FOUR ELECTRONS ON FOUR CENTRES: THE LONDON FORMULA AND THE SEAM A = B = C

1. Model and conventions

System: the four neighbours of a vacancy in a model diamond-structure semiconductor. Each neighbour, numbered 1 to 4, carries one dangling orbital with one electron. Four H atoms with one 1s electron each lead to the same equations.

Premises:
(a) Each centre keeps one electron (covalent states), so a state is a spin function of centres 1 to 4.
(b) P_ij swaps the spins of centres i and j. The model Hamiltonian is

 H = Q − Σ_{i<j} J_ij P_ij.

(c) Q and the J_ij are real, differentiable functions of geometry. Q multiplies the unit operator and contains every energy common to both singlets, including that of the surrounding crystal.
(d) The spin functions are orthonormal in the usual spin product and do not depend on geometry.

Sign of J: for one pair, P = −1 in the singlet and +1 in the triplet. The energies are Q + J and Q − J, so J < 0 means a bonding singlet.

Pair sums:
 A = J12 + J34, B = J14 + J23, C = J13 + J24.

Number of singlets: there are 6 spin products with S_z = 0 and 4 with S_z = 1. Each multiplet with S ≥ 1 has one member in both sets, so 6 − 4 = 2 singlets remain.

Claim:
 E± = Q ± √w, w = ½[(A−B)² + (B−C)² + (C−A)²].
The singlets are degenerate if and only if A = B = C. Near the regular tetrahedron this is a 4-dimensional seam in the 6-dimensional space of shapes. The branching vectors are
 g = grad[A − ½(B + C)], h = (√3/2) grad(B − C).
Convention: g is the gradient of half the difference of the diagonal elements, h that of the off-diagonal element.

Shape coordinates: put centre 4 at the origin. The scalar products of the vectors to centres 1, 2, 3 follow from the six distances r_ij, and they fix the shape up to reflection. For non-coplanar centres this matrix of products is positive definite, and it stays so under small changes. Hence the six distances are independent coordinates near any non-coplanar shape. For the tetrahedron of edge d take J_ij = j(r_ij), with one function j for all pairs, a continuous derivative and j′(d) ≠ 0.

2. Route I: pairing functions and a secular equation

Step 1, basis. Let [ij] = (α_i β_j − β_i α_j)/√2, so that [ji] = −[ij]. Define
 u = [12][34], v = [14][23], z = [13][42].
With the spins written in the order of the centres 1, 2, 3, 4:
 u = ½(αβαβ − αββα − βααβ + βαβα)
 v = ½(ααββ − αβαβ − βαβα + ββαα)
 z = ½(αββα − ααββ − ββαα + βααβ)
Addition gives u + v + z = 0. All three have norm 1, so 1 = ⟨z|z⟩ = 2 + 2⟨u|v⟩ and ⟨u|v⟩ = −½. Thus u and v are independent and span the two singlets.

Step 2, swaps. Exchanging labels in the brackets gives
 P12, P34: u → −u, v → −z = u + v
 P14, P23: u → −z = u + v, v → −v
 P13, P24: u → −v, v → −u
The two swaps in each line act alike, so the J_ij enter through A, B, C.

Step 3, action of H.
 (H − Q)u = Au − B(u + v) + Cv = (A − B)u + (C − B)v
 (H − Q)v = −A(u + v) + Bv + Cu = (C − A)u + (B − A)v

Step 4, energies. With ε = E − Q the secular equation is
 (A − B − ε)(B − A − ε) − (C − A)(C − B) = 0.
The linear terms cancel:
 ε² = (A − B)² + (C − A)(C − B)
  = A² + B² + C² − AB − BC − CA = w.
This is the London formula.

Step 5, orthonormal form. Take f1 = u and f2 = −(u + 2v)/√3. Then ⟨f1|f2⟩ = −(1 − 1)/√3 = 0 and ⟨f2|f2⟩ = (1 + 4 − 2)/3 = 1. The matrix elements are
 ⟨f1|H − Q|f1⟩ = (A − B) − ½(C − B) = A − ½(B + C) ≡ x
 ⟨f2|H − Q|f1⟩ = (C − B)⟨f2|v⟩ = (√3/2)(B − C) ≡ y
since ⟨f2|v⟩ = −(−½ + 2)/√3 = −√3/2. The trace of H − Q is zero by step 3, so the last element is −x:

 H = Q + | x  y |
      | y −x |,  w = x² + y².

Step 6, degeneracy and branching vectors. The levels meet if and only if x = y = 0. From y = 0, B = C; then x = 0 gives A = B. The basis is fixed, so differentiating the elements gives
 g = grad x = grad[A − ½(B + C)]
 h = grad y = (√3/2) grad(B − C).
For a small displacement δ from a seam point, the splitting to first order is 2√[(g·δ)² + (h·δ)²].

Step 7, dimension. At the tetrahedron all J_ij are equal, so A = B = C. In the distance order (12, 34, 14, 23, 13, 24),
 g = j′(d) (1, 1, −½, −½, −½, −½)
 h = (√3/2) j′(d) (0, 0, 1, 1, −1, −1).
These vectors are orthogonal and non-zero. By the implicit function theorem, x = y = 0 defines a smooth surface of dimension 6 − 2 = 4 through the tetrahedron.

3. Route II: spin algebra without a basis

Step 1, pairs of swaps coincide. Let S_i be the spin vectors in units of ħ. On a pair, S_i·S_j is −¾ in the singlet and ¼ in the triplet, so
 P_ij = ½ + 2(S_i·S_j), P_ij² = 1.
Each P_ij commutes with the total spin and keeps the singlet space intact. For a singlet ψ, (S1 + S2)ψ = −(S3 + S4)ψ. The two pair spins commute, so applying this relation twice gives
 (S1 + S2)²ψ = (S3 + S4)²ψ.
Both squares equal 3/2 plus twice the scalar product of their pair. Hence S1·S2 = S3·S4 on singlets. Relabelling gives the other two equalities. Write
 a = P12 = P34, b = P14 = P23, c = P13 = P24 (on singlets).

Step 2, sum rule. The squared total spin vanishes:
 0 = 3 + 2 Σ_{i<j} S_i·S_j = 3 + 4(S1·S2 + S1·S4 + S1·S3).
The bracket is therefore −¾, and a + b + c = 3/2 − 3/2 = 0.

Step 3, products. Squaring c = −(a + b) gives 1 = 2 + ab + ba, so
 ab + ba = −1, and likewise bc + cb = ca + ac = −1.

Step 4, energies. Let K = H − Q = −(Aa + Bb + Cc). Then
 K² = A² + B² + C² + AB(ab + ba) + BC(bc + cb) + CA(ca + ac)
  = A² + B² + C² − AB − BC − CA = w.
So each eigenvalue of K is √w or −√w. To count them, multiply ab + ba = −1 by a from the left: b + aba = −a. The trace gives 2 tr b = −tr a. Interchanging a and b gives 2 tr a = −tr b. Both traces vanish, and so does tr c. K is thus traceless on a two-dimensional space, and each sign occurs once: E± = Q ± √w.

Step 5, degeneracy. The gap 2√w vanishes if and only if w = 0. Since w is half a sum of three real squares, this means A = B = C.

Step 6, seam by explicit solution. Choose r34, r14, r23, r24 freely near d. The condition A = B = C is equivalent to
 J12 = J14 + J23 − J34
 J13 = J14 + J23 − J24.
Because j′(d) ≠ 0, j can be inverted near d, and these equations fix r12 and r13. The seam is a surface with four free parameters. Setting all four to d returns r12 = r13 = d, the tetrahedron.

Step 7, branching vectors from the gap. At a seam point let δA, δB, δC be the first-order changes of the pair sums. To second order in the displacement,
 w = δA² + δB² + δC² − δA δB − δB δC − δC δA
  = [½(2δA − δB − δC)]² + [(√3/2)(δB − δC)]²
  = (g·δ)² + (h·δ)²,
with the g and h of the claim. If g and h are independent and g′, h′ is any other pair of vectors with the same sum of squares, the map from (g·δ, h·δ) to (g′·δ, h′·δ) is linear and preserves length. Hence g′, h′ are obtained from g, h by an orthogonal 2×2 mixing of the two vectors. That freedom is the choice of basis in the degenerate pair: turning the basis by θ turns (x, y) by 2θ, and changing the sign of one basis function reverses y.

4. Consequences

Cone at the tetrahedron. Both vectors have length √3|j′(d)| in the distance coordinates. Let ρ be the length of a displacement within their plane. The splitting is 2√3|j′(d)|ρ to first order, the same in every direction of the plane. If Q is a function of the distances that is unchanged by permuting centres, its six derivatives at the tetrahedron are equal. The components of g sum to zero, as do those of h, so Q has no linear term in the plane. The double cone is then upright.

Three pairings around the cone. By step 3 of Route I, u is an eigenfunction when B = C, with energy Q + A − B. Likewise v is one when C = A, with energy Q + B − A, and z = −(u + v) when A = B, with energy Q + C − A. Lowering A, B or C alone by k > 0 from a seam point moves (x, y) to
 (−k, 0), (k/2, −√3k/2), (k/2, √3k/2).
These directions are 120° apart, and the lower state along them is u, v and z respectively.

Sign change. Put x = √w cos φ, y = √w sin φ. The lower state is −sin(φ/2) f1 + cos(φ/2) f2. Following it continuously once around the seam, φ → φ + 2π, reverses its sign.

Symmetric shapes. Place centre 4 above the middle of an equilateral triangle 123. With J = p on the base edges and J = q on the other three, A = B = C = p + q. Every such pyramid is on the seam, and so is the flat centred triangle.

The square. Let the sides 12, 23, 34, 41 have J = p and the diagonals J = q. Then A = B = 2p, C = 2q, and the gap is 4|p − q|. A square is off the seam unless p = q.

Crystal coordinates. The four neighbours have 12 Cartesian coordinates. Common translations and rotations leave the J_ij unchanged and add 6 dimensions to the seam, which then has dimension 10. The number of conditions remains 2.

5. Numbers for a model vacancy

Take j(r) = −J₀ exp[−(r − d)/ℓ] with assumed parameters J₀ = 0.3 eV, d = 3.8 Å and ℓ = 0.5 Å. Then j′(d) = J₀/ℓ = 0.600 eV/Å, and each sheet has the slope √3J₀/ℓ = 1.04 eV/Å relative to Q.

General shape. Distances in Å:
 r12 = 3.6, r34 = 3.7, r14 = 3.8, r23 = 3.9, r13 = 4.0, r24 = 3.8.
Pair sums in eV:
 A = −0.814, B = −0.546, C = −0.501.
Result: E± = Q ± 0.293 eV, a gap of 0.586 eV.

Shapes near the tetrahedron, with s = 0.1 Å and all unnamed distances equal to d:

(i) Edges 12 and 34 both shorter by s. Here B = C = −2J₀ and A = −2J₀ exp(s/ℓ), so the gap is 4J₀[exp(s/ℓ) − 1] = 0.266 eV. The linear cone gives 4J₀s/ℓ = 0.240 eV. The lower state is u, with pairs 12 and 34.

(ii) Edge 12 shorter and edge 34 longer by s. The first-order changes in A cancel, so the displacement is tangent to the seam. The gap is 4J₀[cosh(s/ℓ) − 1] = 0.0241 eV, which starts at order s².

(iii) Edge 12 shorter by s and edge 34 longer by t. Degeneracy requires exp(s/ℓ) + exp(−t/ℓ) = 2, so
 t = −ℓ ln[2 − exp(s/ℓ)] = 0.125 Å, for s < ℓ ln 2.
This shape is on the seam although its edges are unequal.

The plot below shows the gap against s for shapes (i) and (ii), together with the linear cone for (i), with J₀ = 0.3 eV and ℓ = 0.5 Å held fixed. Along (i) the gap opens linearly and then rises above the cone line. Along (ii), tangent to the seam, it starts with zero slope and stays well below the gap of (i).

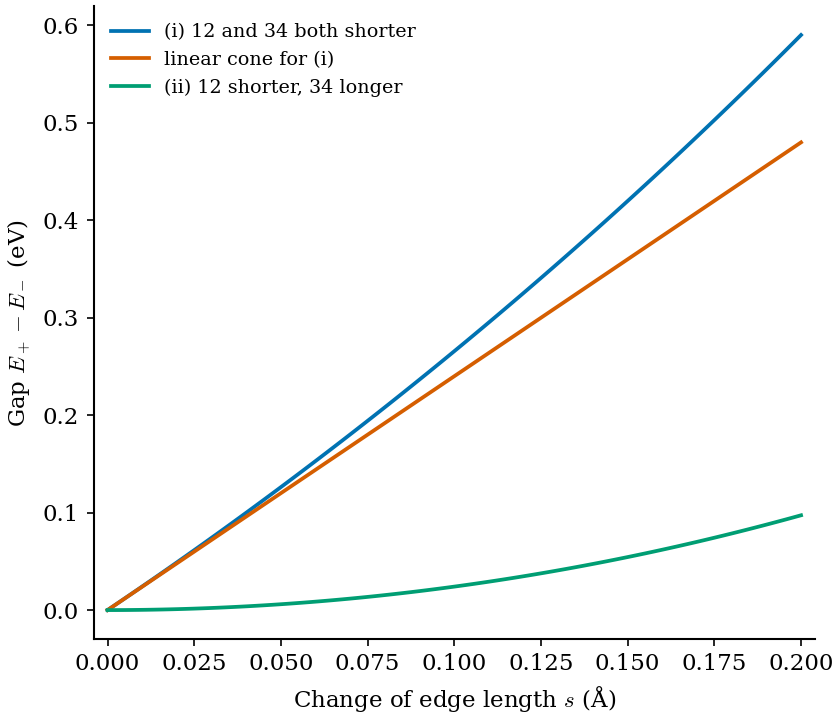

6. What each route assumes

Both routes: premises (a) to (d), total spin zero, and coupling by pair swaps alone. The London formula and the condition A = B = C need no particular dependence of J on distance. The dimension count at the tetrahedron also uses J_ij = j(r_ij) with j′(d) ≠ 0.

Route I: an explicit basis of pairing functions, its overlap −½ and a choice of signs. In return it gives the matrix of H, the composition of the states, and g and h as derivatives of matrix elements.

Route II: the vanishing of the total spin vector, P_ij² = 1 and the dimension 2 of the singlet space. It uses no wavefunction. It gives the energies directly, and the branching vectors up to an orthogonal mixing of the pair.